# Appendix. The Casimir factor and the sensitivity of hyperfine clocks to $\alpha$

## Conventions and premises

An atom has one $s_{1/2}$ electron outside closed shells. Its nucleus has charge $Ze$, spin $I\ge 1/2$ and magnetic moment $\boldsymbol\mu=g_I\mu_N\mathbf I$, where $e>0$, $\mu_N=e\hbar/2m_p$, and angular momenta are in units of $\hbar$. We take $g_I>0$; for a negative moment, $|g_I|$ replaces it in the frequency. The Rydberg energy is $\mathrm{Ry}=E_h/2=\alpha^2m_ec^2/2$. Radial equations are written in atomic units, with lengths in $a_0$ and energies in $E_h$. We define

$$\zeta=Z\alpha,\qquad \gamma=\sqrt{1-\zeta^2},$$

and require $\zeta<\sqrt3/2$, that is $\gamma>1/2$. The derivation rests on four premises.

1. The nucleus is a fixed point charge and a point dipole. The dipole is treated in first order.
2. The electron obeys the Dirac equation with a local central potential energy $V(r)$, equal to $-z/r$ outside the core; $z=1$ for a neutral atom. Its energy without the rest energy is $\varepsilon=-z^2/2n_*^2$, which defines the effective quantum number $n_*$.
3. In an inner region, $\varepsilon-V$ is replaced by $Z/r$. This region reaches distances with $\sqrt{8Zr}\gg1$, and the hyperfine integral is evaluated with the inner solution continued to infinity.
4. Farther out the motion is nonrelativistic and semiclassical, and the norm is computed from the semiclassical wave function. The core adds an energy-independent amount to the radial phase integral.

With $\mathbf n=\mathbf r/r$, the Pauli matrices $\boldsymbol\sigma$ and a normalised two-spinor $\chi$, the state in the standard representation is

$$\psi=\frac{1}{\sqrt{4\pi}\,r}\begin{pmatrix}P(r)\,\chi\\ -iQ(r)\,(\boldsymbol\sigma\cdot\mathbf n)\,\chi\end{pmatrix},\qquad \int_0^\infty(P^2+Q^2)\,dr=1 .$$

The real functions $P$ and $Q$ obey the radial Dirac equations

$$\frac{dP}{dr}=\frac Pr+\left[\frac2\alpha+\alpha(\varepsilon-V)\right]Q,\qquad \frac{dQ}{dr}=-\frac Qr-\alpha(\varepsilon-V)P. \tag{1}$$

## Problem 1. The splitting as a radial integral

Express the hyperfine frequency $\nu$ through

$$S=\int_0^\infty\frac{PQ}{r^2}\,dr,$$

taken in atomic units, and find the nonrelativistic limit of $S$.

**Solution.** In SI units the perturbation is $H'=ec\,\boldsymbol\alpha_D\cdot\mathbf A_N$, where $\boldsymbol\alpha_D$ are the Dirac matrices and $\mathbf A_N=(\mu_0/4\pi)\,\boldsymbol\mu\times\mathbf n/r^2$. The Dirac matrices couple the upper and lower components. The commutator $[\boldsymbol\sigma,\boldsymbol\sigma\cdot\mathbf n]=2i\,\mathbf n\times\boldsymbol\sigma$ gives

$$\psi^\dagger\boldsymbol\alpha_D\psi=\frac{PQ}{2\pi r^2}\;\mathbf n\times\chi^\dagger\boldsymbol\sigma\chi .$$

The average of $(\boldsymbol\mu\times\mathbf n)\cdot(\mathbf n\times\boldsymbol\sigma)$ over directions is $-\tfrac23\,\boldsymbol\mu\cdot\boldsymbol\sigma$. Within the doublet, $\boldsymbol\sigma$ acting on $\chi$ represents $2\mathbf j$, where $\mathbf j$ is the electron's angular momentum. Integration over space therefore yields the effective Hamiltonian $A\,\mathbf I\cdot\mathbf j$, with

$$A=-\frac83\,\frac{\mu_0}{4\pi}\,\frac{ec\,g_I\mu_N}{a_0^2}\,S=-\frac83\,\mathrm{Ry}\,\alpha\,g_I\frac{m_e}{m_p}\,S .$$

The second form uses $\mu_0ec\mu_N/4\pi a_0^2=\mathrm{Ry}\,\alpha\,m_e/m_p$. In the levels of total angular momentum $I+\tfrac12$ and $I-\tfrac12$, the operator $\mathbf I\cdot\mathbf j$ equals $I/2$ and $-(I+1)/2$. Their separation is

$$h\nu=\left(I+\tfrac12\right)A=-\frac83\left(I+\tfrac12\right)\mathrm{Ry}\,\alpha\,g_I\frac{m_e}{m_p}\,S. \tag{2}$$

In the nonrelativistic limit the bracket in (1) reduces to $2/\alpha$. With $P=rR$, the first equation gives $Q=(\alpha/2)\,r\,dR/dr$, so

$$S_{\rm nr}=\frac\alpha2\int_0^\infty R\,\frac{dR}{dr}\,dr=-\frac\alpha4R(0)^2. \tag{3}$$

Inserted in (2), this is the Fermi contact splitting, which carries the factor $\alpha^2$.

## Problem 2. The wave function near the nucleus

Solve (1) in the inner region, up to a constant factor $C$.

**Solution.** Set $\varepsilon-V=Z/r$ and introduce

$$x=\sqrt{8Zr},\qquad D=r\frac{d}{dr}=\frac x2\frac{d}{dx}.$$

Since $2r/\alpha=x^2/4\zeta$, equations (1) become

$$(D-1)P=\left(\frac{x^2}{4\zeta}+\zeta\right)Q,\qquad (D+1)Q=-\zeta P .$$

Applying $D-1$ to the second equation eliminates $P$ and leaves $D^2Q+(x^2/4-\gamma^2)Q=0$. This is Bessel's equation of order $2\gamma$ in $x$. Its solution $Y_{2\gamma}(x)$ behaves as $r^{-\gamma}$ at the origin and is not square integrable for $\gamma>1/2$. Hence

$$Q=-C\zeta\,J_{2\gamma}(x),\qquad P=C\left[J_{2\gamma}(x)+\frac x2J'_{2\gamma}(x)\right], \tag{4}$$

where the prime denotes $d/dx$.

For $\gamma\to1$, the recurrence $J_2+\tfrac x2J_2'=\tfrac x2J_1$ gives $P=\tfrac12CxJ_1(x)$. Near the origin this is $Cx^2/4=2ZCr$, so the nonrelativistic function has $R(0)=2ZC$. Equation (3) then reads $S_{\rm nr}=-\alpha Z^2C^2$.

## Problem 3. The Casimir factor

Evaluate $S$ with the functions (4), and find the ratio $F=S/S_{\rm nr}$ at equal $C$.

**Solution.** With $dr/r^2=16Z\,dx/x^3$,

$$S=-16Z\zeta C^2\int_0^\infty\left[\frac{J_{2\gamma}^2}{x^3}+\frac{(J_{2\gamma}^2)'}{4x^2}\right]dx .$$

Integrate the second term by parts. The boundary term vanishes at infinity, and at the origin it behaves as $x^{4\gamma-2}$, which vanishes for $\gamma>1/2$. What remains is half of the first term, so

$$S=-24\,\alpha Z^2C^2\int_0^\infty\frac{J_{2\gamma}^2(x)}{x^3}\,dx .$$

The Weber–Schafheitlin integral, valid for order $s>1$, is

$$\int_0^\infty\frac{J_s^2(x)}{x^3}\,dx=\frac{\Gamma(s-1)}{4\,\Gamma(s+2)}=\frac1{4s(s^2-1)} .$$

Putting $s=2\gamma$ gives

$$S=-\alpha Z^2C^2F,\qquad F=\frac{3}{\gamma(4\gamma^2-1)}. \tag{5}$$

This $F$ is the Casimir factor. At $\gamma=1$ it equals 1, in agreement with the value of $S_{\rm nr}$ from Problem 2. Its expansion is $F=1+\tfrac{11}{6}\zeta^2+O(\zeta^4)$, and it diverges as $\gamma\to1/2$, the boundary of the range admitted above.

## Problem 4. Normalisation and the frequency

Determine $C$ by joining (4) to the outer wave function, and assemble $\nu$.

**Solution.** For $x\gg1$ the asymptotic form of the Bessel function gives

$$P\simeq-C\sqrt{\frac{x}{2\pi}}\,\sin\left(x-\pi\gamma-\frac\pi4\right).$$

The amplitude of $Q$ is smaller by the factor $2\zeta/x$, and premise 4 drops it from the norm. The amplitude of $P$ does not contain $\gamma$, although its phase does.

Let $p=\sqrt{2(\varepsilon-V)}$ be the classical radial momentum. In the inner region $p=4Z/x$ and $\int_0^rp\,dr'=x$. The semiclassical function that continues $P$ outward is therefore

$$P\simeq-C\sqrt{\frac{2Z}{\pi p}}\,\sin\left(\int_0^rp\,dr'-\pi\gamma-\frac\pi4\right). \tag{6}$$

Define the phase integral $\Phi=\int_0^{r_t}p\,dr$ up to the outer turning point $r_t$. For the potential $-z/r$ it equals $\pi n_*$. By premise 4 the core adds an energy-independent term $\Phi_c$, so

$$\Phi=\pi n_*+\Phi_c,\qquad \int_0^{r_t}\frac{dr}{p}=\frac{d\Phi}{d\varepsilon}=\frac{\pi n_*^3}{z^2}. \tag{7}$$

Replacing the squared sine in the norm by its mean, $1/2$, we obtain

$$1=\frac{ZC^2}{\pi}\int_0^{r_t}\frac{dr}{p},\qquad C^2=\frac{z^2}{Zn_*^3}.$$

For $z=Z$ and $n_*=n$, this reproduces the nonrelativistic hydrogen-like density $R(0)^2=4Z^2C^2=4Z^3/n^3$. For a neutral atom, (2) and (5) give

$$h\nu=\frac83\left(I+\tfrac12\right)\frac{Z}{n_*^3}\;\mathrm{Ry}\,\alpha^2\,g_I\,\frac{m_e}{m_p}\,F(Z\alpha). \tag{8}$$

## Problem 5. The sensitivity coefficient

Define the *Casimir model* by (8) together with the further premise that $n_*$ stays fixed when the constants vary. Find the response of the dimensionless ratio $h\nu/\mathrm{Ry}$ to a change of $\alpha$.

**Solution.** The numbers $Z$ and $I$ are discrete and do not vary. The dependence of $F$ on $\alpha$ follows from

$$\frac{d\gamma}{d\ln\alpha}=-\frac{\zeta^2}{\gamma},\qquad \frac{d\ln F}{d\gamma}=-\frac1\gamma-\frac{8\gamma}{4\gamma^2-1}=-\frac{12\gamma^2-1}{\gamma(4\gamma^2-1)} .$$

Their product is $K=d\ln F/d\ln\alpha$. At fixed $g_I$ and $m_e/m_p$,

$$\boxed{\;\frac{\partial\ln(h\nu/\mathrm{Ry})}{\partial\ln\alpha}=2+K,\qquad K=(Z\alpha)^2\,\frac{12\gamma^2-1}{\gamma^2(4\gamma^2-1)}\;} \tag{9}$$

When all three dimensionless constants vary,

$$d\ln\frac{h\nu}{\mathrm{Ry}}=(2+K)\,d\ln\alpha+d\ln g_I+d\ln\frac{m_e}{m_p}. \tag{10}$$

In partial fractions,

$$K=\frac{\zeta^2}{1-\zeta^2}+\frac{8\zeta^2}{3-4\zeta^2}=\frac{11}{3}\zeta^2+O(\zeta^4).$$

Both fractions are positive and increase with $\zeta$ for $0<\zeta<\sqrt3/2$. Of two atoms in this model, the one with larger $Z$ thus has the larger sensitivity.

## Problem 6. The role of the fixed effective quantum number

Define the *fixed-potential model* by holding $V(r)$ fixed in atomic units, in place of $n_*$. Find the term that this adds to (9).

**Solution.** At a simple turning point, the semiclassical connection formula for a bound state requires

$$P\propto p^{-1/2}\sin\left(\int_r^{r_t}p\,dr'+\frac\pi4\right).$$

This agrees with (6) when the arguments of the two sines add up to an integer multiple of $\pi$. Their sum is $\Phi-\pi\gamma$, so (7) gives

$$n_*=k+\gamma-\frac{\Phi_c}{\pi},\qquad k\ \text{an integer}.$$

With $V$ fixed, $\Phi_c$ does not depend on $\alpha$, and $dn_*/d\ln\alpha=-\zeta^2/\gamma$. The factor $n_*^{-3}$ in (8) then changes the sensitivity to $2+K+K_*$, where

$$K_*=\frac{3\zeta^2}{\gamma n_*},\qquad \frac{K_*}{K}=\frac{3\gamma(4\gamma^2-1)}{(12\gamma^2-1)\,n_*}. \tag{11}$$

The ratio $K_*/K$ tends to $9/(11n_*)$ for $\zeta\to0$. At any admitted $\zeta$ it falls as $1/n_*$, so the two models coincide for $n_*\to\infty$.

## Problem 7. A rubidium fountain against a caesium fountain

Two fountain clocks are taken to deliver the unperturbed ground-state hyperfine frequencies of $^{87}$Rb ($Z$ = 37) and Cs ($Z$ = 55).

(a) Find how $\nu_{\rm Rb}/\nu_{\rm Cs}$ responds to the constants in the Casimir model.

(b) Find its coefficient of $d\ln\alpha$ in the fixed-potential model, with an assumed $n_*$ = 2 for both model atoms.

(c) In a made-up comparison, the ratio changes over one year by the fraction $y$ = 1.0 × 10⁻¹⁶, with standard uncertainty 2.0 × 10⁻¹⁶. What follows for $\alpha$ in the Casimir model?

**Solution.** (a) With $1/\alpha$ = 137.036, equations (5) and (9) give these model values.

| Atom | $Z\alpha$ | $\gamma$ | $F$ | $K$ | $2+K$ |
|---|---|---|---|---|---|
| $^{87}$Rb | 0.2700 | 0.9629 | 1.150 | 0.294 | 2.294 |
| Cs | 0.4014 | 0.9159 | 1.390 | 0.739 | 2.739 |

Subtract (10) for caesium from (10) for rubidium. The Rydberg energy, the mass ratio $m_e/m_p$ and the common factor $\alpha^2$ cancel, leaving

$$d\ln\frac{\nu_{\rm Rb}}{\nu_{\rm Cs}}=\Delta K\,d\ln\alpha+d\ln\frac{g_{\rm Rb}}{g_{\rm Cs}},\qquad \Delta K=K_{\rm Rb}-K_{\rm Cs}. \tag{12}$$

Here $g_{\rm Rb}$ and $g_{\rm Cs}$ are the two values of $g_I$, and $\Delta K$ = -0.445. Neither the nuclear spins nor the effective quantum numbers enter this coefficient. Its sign is negative: at fixed nuclear $g$ factors, an increase of $\alpha$ lowers the rubidium frequency relative to the caesium frequency. The leading term $\tfrac{11}{3}(\zeta_{\rm Rb}^2-\zeta_{\rm Cs}^2)$ of the expansion gives -0.323, smaller in magnitude than the full expression.

(b) Equation (11) gives $K_*$ = 0.114 for rubidium and 0.264 for caesium. The coefficient of $d\ln\alpha$ becomes -0.595. This value belongs to the fixed-potential model with the assumed $n_*$; it has the same sign as $\Delta K$ and a larger magnitude.

The nuclear charge number $Z$ is varied continuously in the plot, which shows $K$, its leading term $\tfrac{11}{3}\zeta^2$, and $K+K_*$ at the assumed $n_*$ = 2. All three rise with $Z$, and the coefficient of $d\ln\alpha$ for the frequency ratio is a curve's value at rubidium ($Z$ = 37) minus its value at caesium ($Z$ = 55). The leading term falls increasingly below $K$ and so underestimates this difference in magnitude, while the fixed-potential curve is steeper than $K$ and enlarges it.

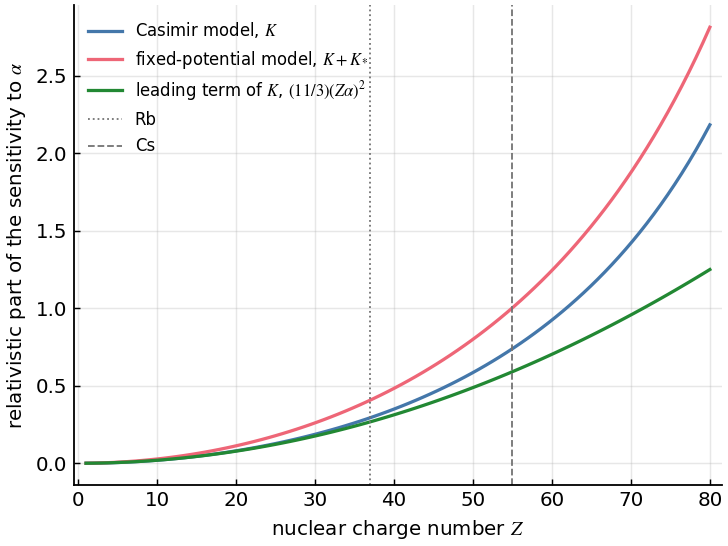

(c) If $g_{\rm Rb}/g_{\rm Cs}$ is held constant, (12) gives $\delta\alpha/\alpha=y/\Delta K$ to first order. The change over the year is −2.2 × 10⁻¹⁶, with a standard uncertainty of 4.5 × 10⁻¹⁶ propagated from the reading. It lies within one standard uncertainty of zero.

If the ratio of $g$ factors is free to vary, the reading determines the combination

$$\delta\ln\frac{g_{\rm Rb}}{g_{\rm Cs}}-|\Delta K|\,\delta\ln\alpha=y .$$

A fractional change of $g_{\rm Rb}/g_{\rm Cs}$ equal to 0.445 times that of $\alpha$ leaves the frequency ratio unchanged. Separating the two variations therefore requires a second, linearly independent constraint.